# Gate length of maximum threshold voltage

An n-channel silicon transistor has gate length $L$ and a boron-doped channel. Two effects compete at the middle of its channel: boron piled up near the source and drain raises the threshold voltage, and the electrostatic influence of the two junctions lowers it. This guide finds the gate length at which the threshold peaks, and then follows that peak when a carbon co-implant cuts the pile-up fivefold.

At each **Predict**, stop and write down an answer before reading on.

## 1. Setting up the model

The threshold shift is measured from the long-channel value,

$$\Delta V_t(L)=V_t(L)-V_t(\infty),$$

so a positive $\Delta V_t$ means a threshold above that of a very long gate.

The model rests on these premises.

- Implantation damage beside each junction drives transient enhanced diffusion (TED) during the anneal, and boron piles up at the channel edge. At distance $d$ from one edge, this pile-up raises the local threshold by $A\,e^{-d/\lambda}$.
- Each junction lowers the local threshold electrostatically by $B\,e^{-d/\ell}$.
- Source and drain contribute alike, and all contributions add.
- The local threshold at mid-channel is the threshold of the transistor.
- $A$, $B$, $\lambda$ and $\ell$ are positive and do not depend on $L$. The pile-up reaches further than the electrostatic effect: $\lambda>\ell$.

**Predict.** What distance $d$ belongs in the exponentials, and how many times does each term occur?

**Answer.** The middle of the channel lies $L/2$ from the source and $L/2$ from the drain. Each effect therefore enters twice:

$$\Delta V_t(L)=2\left(A\,e^{-L/2\lambda}-B\,e^{-L/2\ell}\right).$$

Two abbreviations keep the algebra short:

$$\kappa=\frac12\left(\frac1\ell-\frac1\lambda\right)=\frac{\lambda-\ell}{2\lambda\ell},\qquad R=\frac{B\lambda}{A\ell}.$$

Because $\lambda>\ell$, the rate $\kappa$ is positive. The number $R$ has no unit.

### Reading the two ends of the curve

Take the slower exponential out of the sum:

$$\Delta V_t=2e^{-L/2\lambda}\left(A-B\,e^{-\kappa L}\right).$$

**Predict.** What sign does the shift have for a very long gate? What sign does it have as $L\to0$ if $B>A$?

**Answer.** For large $L$ the bracket tends to $A$, so the shift is positive while the factor in front takes it to zero. As $L\to0$ the shift tends to $2(A-B)$, which is negative if $B>A$. In that case it crosses zero where $B\,e^{-\kappa L}=A$, at

$$L_0=\frac{\ln(B/A)}{\kappa}.$$

A continuous curve that starts negative, becomes positive and returns to zero has a maximum in between. The two routes below locate it, and they show that a weaker condition than $B>A$ is enough.

### A model system to carry along

The numbers in this guide belong to a model transistor with assumed parameters: $A=$ 100 mV, $B=$ 400 mV, $\lambda=$ 80 nm and $\ell=$ 20 nm. They give $R=$ 16 before the carbon co-implant is added.

## 2. Route one: follow the slope

The first route asks how the shift changes when the gate is made slightly longer.

**Predict.** A longer gate weakens both effects. Which sign does each weakening give to the slope of $\Delta V_t$?

**Answer.** Losing pile-up lowers the threshold, so the first term gives a negative slope. Losing electrostatic lowering raises the threshold, so the second gives a positive slope. Differentiation confirms both signs:

$$\frac{d\Delta V_t}{dL}=-\frac{A}{\lambda}e^{-L/2\lambda}+\frac{B}{\ell}e^{-L/2\ell}.$$

The doubling of each term has cancelled the halving in each exponent.

### Step 1: isolate the sign

Take out the size of the first term. The ratio of the two exponentials is $e^{-\kappa L}$ and the ratio of their coefficients is $(B/\ell)/(A/\lambda)=R$, so

$$\frac{d\Delta V_t}{dL}=\frac{A}{\lambda}e^{-L/2\lambda}\left(R\,e^{-\kappa L}-1\right).$$

The factor before the bracket is positive. The bracket alone decides whether the threshold rises or falls.

**Predict.** How many times can the bracket change sign as $L$ grows from zero?

**Answer.** At most once. It decreases steadily from $R-1$ at $L=0$ towards $-1$ for large $L$. There are two cases.

- If $R>1$, the bracket starts positive and passes through zero once.
- If $R\le1$, it is negative for every $L>0$. The threshold then falls as the gate is lengthened, and there is no maximum at positive length.

### Step 2: solve for the length

For $R>1$, the zero satisfies $R\,e^{-\kappa L}=1$, hence $\kappa L=\ln R$. Writing $L_{\max}$ for this length and restoring the original symbols,

$$\boxed{L_{\max}=\frac{2\ln\!\left(\dfrac{B\lambda}{A\ell}\right)}{\dfrac1\ell-\dfrac1\lambda},\qquad B\lambda>A\ell.}$$

The slope is positive for all shorter gates and negative for all longer ones. The stationary point is therefore the single highest point over all $L>0$.

### Step 3: find the height

**Predict.** At the maximum, are the pile-up term and the electrostatic term equal in size?

**Answer.** No. Their slopes are equal in size, which means

$$\frac{B}{\ell}e^{-L_{\max}/2\ell}=\frac{A}{\lambda}e^{-L_{\max}/2\lambda}.$$

Multiplication by $\ell$ shows that the electrostatic term is the fraction $\ell/\lambda$ of the pile-up term. Substitute this into the shift:

$$\Delta V_{\max}=2\left(1-\frac{\ell}{\lambda}\right)A\,e^{-L_{\max}/2\lambda}.$$

The remaining exponent is

$$\frac{L_{\max}}{2\lambda}=\frac{\ln R}{2\lambda\kappa}=\frac{\ell}{\lambda-\ell}\ln R,$$

so the height becomes

$$\Delta V_{\max}=2\left(1-\frac{\ell}{\lambda}\right)A\,R^{-\ell/(\lambda-\ell)}.$$

For the model transistor, $L_{\max}=$ 148 nm and $\Delta V_{\max}=$ 59.5 mV. A gate shorter by 30 nm has a shift of 53.7 mV, and a gate longer by the same amount has 56.4 mV. Both values lie below the maximum.

## 3. Route two: build a ceiling and touch it

The second route uses no derivative. It finds a voltage that the shift cannot exceed at any gate length, and then finds the one length that reaches it.

### Step 1: use one variable

Set

$$x=e^{-L/2\lambda},\qquad p=\frac{\lambda}{\ell}>1.$$

**Predict.** What does the electrostatic exponential become in terms of $x$?

**Answer.** Since $L/2\ell=p\,(L/2\lambda)$, it becomes $x^p$. Therefore

$$\frac{\Delta V_t}{2}=Ax-Bx^p.$$

Positive gate lengths correspond to $0<x<1$, with long gates near $x=0$.

### Step 2: choose an inequality

The weighted inequality of arithmetic and geometric means states that, for $a,b>0$ and $0<\theta<1$,

$$\theta a+(1-\theta)b\ge a^\theta b^{1-\theta},$$

with equality only when $a=b$.

The aim is an upper bound on the linear term $Ax$ that contains the power $x^p$, because such a power can cancel against $-Bx^p$.

**Predict.** Which choice of $a$, $b$ and $\theta$ leaves a single power $u$ on the right and produces $u^p$ on the left?

**Answer.** Take $a=u^p$, $b=1$ and $\theta=1/p$, which is allowed because $p>1$. For every $u>0$,

$$u\le\frac{u^p}{p}+1-\frac1p,$$

with equality only at $u=1$.

### Step 3: keep one scale free

Write $x=x_0u$, where $x_0>0$ is a constant still to be chosen. Multiply the inequality by $Ax_0$:

$$Ax\le\frac{Ax_0}{p}u^p+Ax_0\left(1-\frac1p\right).$$

Now subtract $Bx^p=Bx_0^pu^p$ from both sides:

$$\frac{\Delta V_t}{2}\le\left(\frac{Ax_0}{p}-Bx_0^p\right)u^p+Ax_0\left(1-\frac1p\right).$$

**Predict.** The right side still depends on gate length through $u$. How can $x_0$ remove that dependence?

**Answer.** Make the coefficient of $u^p$ vanish:

$$\frac{Ax_0}{p}=Bx_0^p\quad\Longrightarrow\quad x_0^{p-1}=\frac{A}{pB}=\frac1R.$$

The last equality holds because $pB/A=B\lambda/(A\ell)=R$. What remains is a fixed ceiling:

$$\Delta V_t\le2\left(1-\frac1p\right)Ax_0.$$

### Step 4: touch the ceiling

Equality requires $u=1$, and therefore $x=x_0$. This point belongs to a positive gate length when $x_0<1$. Since $p-1>0$, that condition is $R>1$, or $B\lambda>A\ell$.

Convert $x_0$ back to a length:

$$L_{\max}=-2\lambda\ln x_0=\frac{2\lambda}{p-1}\ln R=\frac{2\lambda\ell}{\lambda-\ell}\ln\!\left(\frac{B\lambda}{A\ell}\right).$$

Because $(\lambda-\ell)/(\lambda\ell)=1/\ell-1/\lambda$, this is the boxed result. The height comes from the same step. With $x_0=R^{-1/(p-1)}=R^{-\ell/(\lambda-\ell)}$, the ceiling is

$$\Delta V_{\max}=2\left(1-\frac{\ell}{\lambda}\right)A\,R^{-\ell/(\lambda-\ell)},$$

in agreement with route one. For the model transistor, $p=$ 4 and $x_0=$ 0.397.

## 4. What each route assumes

**Both routes** take over the premises of the model: additive exponential contributions, identical junctions, control by the mid-channel point, and parameters that do not change with $L$. Both use $A,B>0$ and $\lambda>\ell>0$. Their agreement checks the mathematics and leaves these physical premises untested.

**Route one** assumes that the shift can be differentiated with respect to $L$. It then needs the ratio of the two slopes to fall steadily through one. The exponentials supply this through $R\,e^{-\kappa L}$. The same sign argument works for any two decreasing, differentiable contributions whose slope ratio, electrostatic to pile-up, has that property.

**Route two** assumes that one exponential is a power $p>1$ of the other, and it uses the weighted mean inequality with its equality condition. It takes no derivative of the shift and needs no separate test to distinguish a maximum from a minimum.

**Predict.** What does each route say when $B\lambda\le A\ell$?

**Answer.** Route one shows that the slope is negative at every positive length, so no maximum exists there. Route two gives $x_0\ge1$, so no positive length touches the ceiling. That statement alone does not rule out a lower maximum; the sign of the slope does.

## 5. Add the carbon co-implant

Represent the carbon co-implant by the replacement $A\to A/k$ with $k=$ 5, and hold $B$, $\lambda$ and $\ell$ fixed. This is a premise of the exercise. In the model transistor the pile-up amplitude drops to 20 mV.

**Predict.** Does the maximum move to a shorter or a longer gate?

**Answer.** To a longer gate. Dividing $A$ by $k$ multiplies $R$ by $k$, which adds $\ln k$ to the logarithm. The maximum moves by

$$s=\frac{\ln k}{\kappa}=\frac{2\ln k}{1/\ell-1/\lambda}.$$

With less pile-up, a longer gate is needed before the slope of the electrostatic term has shrunk to match that of the pile-up term. The condition $R>1$ remains satisfied, because $R$ has grown.

### The whole curve moves

Let $\Delta V_C$ denote the shift with carbon, and evaluate it at $L+s$:

$$\Delta V_C(L+s)=2\left(\frac{A}{k}e^{-s/2\lambda}e^{-L/2\lambda}-B\,e^{-s/2\ell}e^{-L/2\ell}\right).$$

**Predict.** How do the two new factors, $e^{-s/2\lambda}/k$ and $e^{-s/2\ell}$, compare?

**Answer.** They are equal. From $1/2\ell=\kappa+1/2\lambda$ and $e^{-\kappa s}=1/k$,

$$e^{-s/2\ell}=e^{-\kappa s}e^{-s/2\lambda}=\frac1k e^{-s/2\lambda}.$$

Also, $s/2\ell=\ln k/(2\ell\kappa)=[\lambda/(\lambda-\ell)]\ln k$. Hence

$$\Delta V_C(L+s)=k^{-\lambda/(\lambda-\ell)}\,\Delta V_t(L).$$

The carbon curve is the original curve moved by $s$ towards longer gates and reduced in height by the factor $k^{\lambda/(\lambda-\ell)}$. The exponent exceeds one, so a fivefold cut in $A$ lowers the peak by more than fivefold.

With carbon, the threshold shift of the model transistor peaks at a longer gate and much lower than without it. The two curves show the shift against $L$ for $A=$ 100 mV without carbon and 20 mV with it, at fixed $B=$ 400 mV, $\lambda=$ 80 nm and $\ell=$ 20 nm. The vertical lines mark the two maxima, and at the first of them the carbon curve is still below zero.

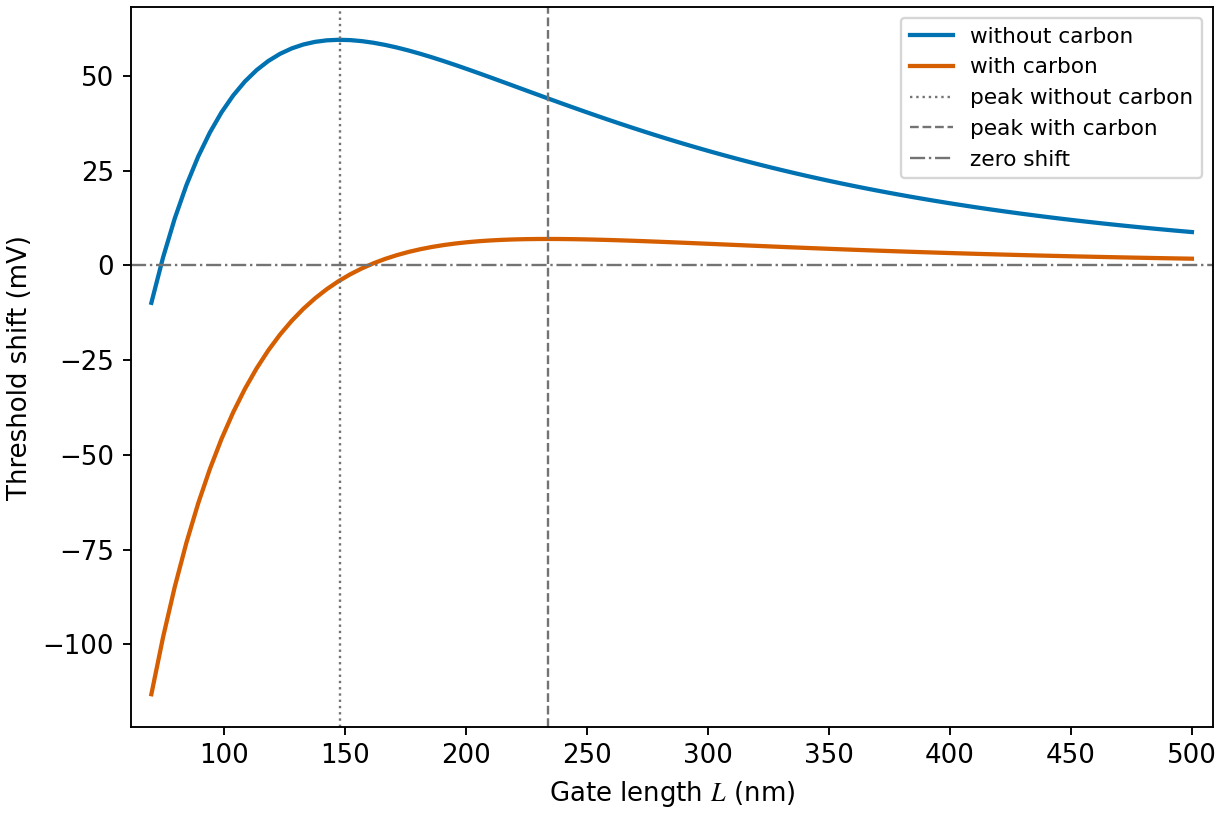

| Quantity in the model | Without carbon | With carbon |
|---|---:|---:|
| Pile-up amplitude (mV) | 100 | 20 |
| Zero crossing $L_0$ (nm) | 73.9 | 160 |
| Maximum $L_{\max}$ (nm) | 148 | 234 |
| Peak shift (mV) | 59.5 | 6.96 |

The zero crossing and the maximum both move by 85.8 nm, and the peak falls by a factor of 8.55.

### Stay at the old gate length

**Predict.** Suppose the gate length stays at the original $L_{\max}$. Can carbon make the shift there negative?

**Answer.** At that length the electrostatic term is the fraction $\ell/\lambda$ of the original pile-up term, while carbon leaves the fraction $1/k$ of that pile-up. Therefore

$$\Delta V_C(L_{\max})=2\left(\frac1k-\frac{\ell}{\lambda}\right)A\,e^{-L_{\max}/2\lambda}.$$

The shift is negative when $k>\lambda/\ell$. The model transistor meets this condition, and its shift at the old optimum is −3.97 mV. Carbon has lowered both the peak shift and the shift at this gate length.

## 6. Practice

**Problem 1.** What reduction factor $k$ moves the maximum of the model transistor by 50 nm?

*Solution.* Invert $s=\ln k/\kappa$ to obtain $k=e^{\kappa s}$. The result is $k=$ 2.55.

**Problem 2.** For $B>A$, show that the zero crossing, the maximum and the inflection point are equally spaced in gate length.

*Solution.* The second derivative is

$$\frac{d^2\Delta V_t}{dL^2}=\frac{A}{2\lambda^2}e^{-L/2\lambda}\left(1-R\frac{\lambda}{\ell}e^{-\kappa L}\right).$$

It changes from negative to positive at $L_i=\ln(R\lambda/\ell)/\kappa$. Since $R=(B/A)(\lambda/\ell)$, both steps have the same length:

$$L_{\max}-L_0=L_i-L_{\max}=\frac{\ln(\lambda/\ell)}{\kappa}.$$

The amplitudes have dropped out, so carbon leaves this spacing unchanged. In the model transistor it is 73.9 nm, and without carbon the inflection lies at 222 nm.

**Problem 3.** What does this spacing approach as $\lambda$ decreases towards $\ell$?

*Solution.* Put $\lambda=\ell(1+\varepsilon)$ with $\varepsilon\to0^+$. Then

$$\frac{\ln(\lambda/\ell)}{\kappa}=2\ell(1+\varepsilon)\frac{\ln(1+\varepsilon)}{\varepsilon}\to2\ell,$$

because $\ln(1+\varepsilon)/\varepsilon\to1$. The spacing approaches twice the electrostatic range.